Arsenic delta layer in silicon: dose and diffusivity from annealed profiles

Problem

Four identical silicon samples, each with a buried arsenic delta layer, are annealed at 950 °C (T = 1223 K) for different times t. Depth profiles give the full width at half maximum w and the peak concentration C_peak. The values are made up for this exercise and rounded as data are.

t (s) | w (nm) | C_peak (cm⁻³)
120 | 57 | 1.91 × 10²⁰
240 | 73 | 1.44 × 10²⁰
480 | 89 | 1.21 × 10²⁰
960 | 113 | 9.2 × 10¹⁹

The readings have independent relative standard errors σ_w = 2 % and σ_C = 3 %, rounding included. The times are taken as free of error. Three further independent errors are common to all samples: σ_a = 3 % in the depth scale, σ_b = 5 % in the concentration scale and σ_T = 2 K in the furnace temperature.

Find the power of the concentration with which the diffusivity grows, the sheet dose Q, the diffusion parameter that the profiles fix, and the errors of all three.

1. Model

Premises:
• The crystal is infinite and isothermal. The arsenic concentration starts as C = Qδ(x), and Q counts both sides of x = 0.
• Every arsenic atom is a mobile, singly ionised donor. None is lost.
• Electrons and holes obey Boltzmann statistics, np = n_i², and local neutrality, n − p = C. Here n_i is the intrinsic density at T.
• The diffusivity without a field is D* = D_i n/n_i, with D_i its intrinsic value. The donor mobility obeys the Einstein relation.

With s = √(C² + 4n_i²), the carrier densities are n = (s + C)/2 and p = (s − C)/2, so dn/dC = n/s.

Electrons in equilibrium set up the field −(k_BT/e) ∂(ln n)/∂x, with e the elementary charge. Diffusion plus drift of the positive donors gives the flux

J = −D*[∂C/∂x + C ∂(ln n)/∂x] = −D ∂C/∂x,  D = D*(1 + C/s).

The field factor 1 + C/s = 2n/s tends to 2 for C ≫ n_i. Since n² − p² = sC,

D = 2κC(1 + ε),  κ = D_i/n_i,  ε = p²/(sC).  (1)

The high-doping premise is to drop ε; section 6 evaluates it for these data. Continuity then gives

∂C/∂t = ∂/∂x (2κC ∂C/∂x).  (2)

2. Forward solution

Try a parabola with a moving front x_f(t):

C = C_peak(1 − x²/x_f²) for |x| < x_f,  C = 0 outside.  (3)

Its area is (4/3)C_peak x_f = Q. The dose between 0 and a fixed value of x/x_f is therefore constant, and the flux needed to carry the spreading is J = Cx(dx_f/dt)/x_f.

The flux in (2) is J = −2κC ∂C/∂x = 4κC C_peak x/x_f². The two agree at every x inside the front if

dx_f/dt = 4κC_peak/x_f = 3κQ/x_f².

Integrate from x_f(0) = 0:

x_f = (9QD_i t/n_i)^(1/3),  C_peak = 3Q/(4x_f).  (4)

Both C and J vanish at the front, so the parabola joins the empty region without loss of dose. As t → 0 it contracts to Qδ(x). The half maximum lies at x = ±x_f/√2, so w = √2 x_f.

3. The exponent

To test the law D ∝ C, allow D ∝ C^m. Insert a profile of fixed shape and dose, C = (Q/ℓ)f(x/ℓ), into the diffusion equation. The left side scales as (dℓ/dt)/ℓ² and the right side as 1/ℓ^(m+3). Hence ℓ^(m+2) ∝ t, and

w ∝ t^β,  C_peak ∝ t^(−β),  β = 1/(m + 2).

Let t_g, w_g and C_g be the geometric means of the three columns. Put u_j = ln(t_j/t_g) and S = Σu_j² = 2.40. The least-squares slopes are

β_w = Σu_j ln(w_j/w_g)/S,  β_C = −Σu_j ln(C_peak,j/C_g)/S.

Errors are propagated to first order, so a relative error is an absolute error of the logarithm. Each slope is a sum of logarithms with weights ±u_j/S, and its standard error is σ_w/√S or σ_C/√S. Common scale factors drop out because Σu_j = 0. The data give

β_w = 0.325 ± 0.013,  β_C = 0.341 ± 0.019.

Their mean, weighted by inverse variances, is β = 0.330 ± 0.011. From m = 1/β − 2 follows σ_m = σ_β/β², so

m = 1.03 ± 0.10.

The slope lies within one standard error of 1/3 (m = 1). It lies more than five standard errors from both 1/2 (m = 0) and 1/4 (m = 2). From here on m = 1.

The width w is plotted against the annealing time on logarithmic axes, with the lines w = w_g(t/t_g)^β for m = 0, 1 and 2, all drawn through t_g = 339 s and w_g = 80.4 nm. The four readings follow the line of slope 1/3. A constant diffusivity would broaden the layer faster than they show, and D ∝ C² more slowly.

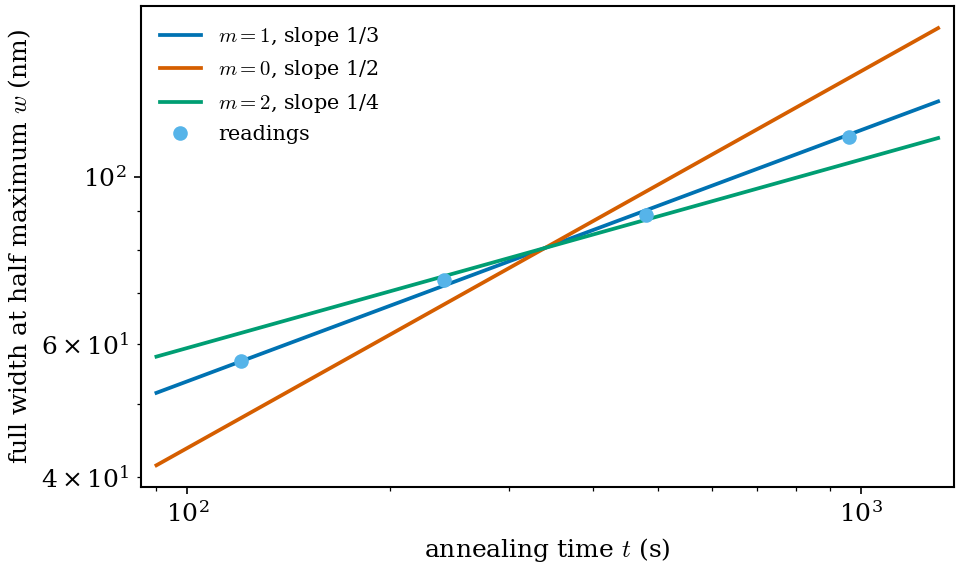

4. Dose and diffusion parameter

Solve (4) for Q and κ, using x_f = w/√2:

Q = (2√2/3) C_peak w,  κ = w²/(24 C_peak t).  (5)

By (4), ln w and ln C_peak are straight lines in ln t with slopes 1/3 and −1/3. Their two intercepts correspond one to one to ln Q and ln κ. Least squares makes each line pass through the mean of its logarithmic data. The best fit is therefore (5) evaluated at the geometric means

t_g = 339 s,  w_g = 80.4 nm,  C_g = 1.32 × 10²⁰ cm⁻³.

Result:

Q = 1.00 × 10¹⁵ cm⁻²,  κ = 6.0 × 10⁻³⁵ cm⁵/s.

The logarithmic residuals, divided by σ_w or σ_C, give χ² = 4.1 for 8 − 2 = 6 degrees of freedom. The fitted front advances from 40.2 nm at the first time to 80.4 nm at the last.

Equation (2) contains D_i and n_i through their ratio alone. Multiplying both by one factor leaves every profile (3) unchanged, so the fit cannot separate them. With an assumed n_i = 5 × 10¹⁸ cm⁻³, the model has

D_i = κn_i = 3.0 × 10⁻¹⁶ cm²/s.

A relative error in n_i passes into D_i with coefficient 1.

5. Error propagation

Let κ ∝ exp(−E/k_BT), with an assumed activation energy E = 3.5 eV. A furnace that is too hot by δT raises the inferred ln κ by θδT, where θ = E/(k_BT²) = 2.7 % per kelvin. Logarithmic differentiation of (5) then gives

δln Q = δln w_g + δln C_g,
δln κ = 2δln w_g − δln C_g + θδT.

Averaging four readings divides their variance by 4 and leaves the common errors unchanged. The variances of ln w_g and ln C_g are thus

V_w = σ_w²/4 + σ_a²,  V_C = σ_C²/4 + σ_b².

The two means and δT are independent, so

var(ln Q) = V_w + V_C,
var(ln κ) = 4V_w + V_C + θ²σ_T²,
cov(ln Q, ln κ) = 2V_w − V_C.

The contributions to the relative standard errors add in quadrature:

Source | Q (%) | κ (%)
Scatter of readings | 1.8 | 2.5
Depth scale | 3.0 | 6.0
Concentration scale | 5.0 | 5.0
Temperature | 0 | 5.4
Total | 6.1 | 9.8

Each common error contributes more to κ than the scatter does. More samples with the same calibration cannot bring the error of κ below 9.5 %.

The correlation coefficient of ln Q and ln κ is -0.12. In the product Qκ = w³/(18√2 t) the concentration scale cancels, and the depth error enters with coefficient 3.

A finite starting width causes a bias. For an initial parabola with front x₀, the front equation integrates to x_f³ = x₀³ + 9Qκt. This replaces t in (4) by t + t₀, with t₀ = x₀³/(9Qκ). Equation (5) then returns Q unchanged, and κ multiplied by the geometric mean of the factors 1 + t₀/t_j. An assumed x₀ = 5 nm gives t₀ = 0.23 s, and κ comes out too high by 0.09 %.

6. The high-doping premise

In (1), p = n_i²/n falls as C rises while sC grows, so ε decreases with C. The lowest concentration used in the data is the half maximum of the last profile. There, with the assumed n_i, ε = 1.3 × 10⁻⁴. At C = n_i it is 0.17.

As C → 0 the full D tends to D_i, whereas 2κC vanishes. The premise therefore fails at the front of (3).

With η = n_i/C_peak, the parabola lies below n_i for |x| > x_f√(1 − η). Integrating (3) over these two edges gives the fraction of the dose

φ = 1 − (1 + η/2)√(1 − η).

For the last and broadest profile, η = 0.054 and φ = 0.11 %.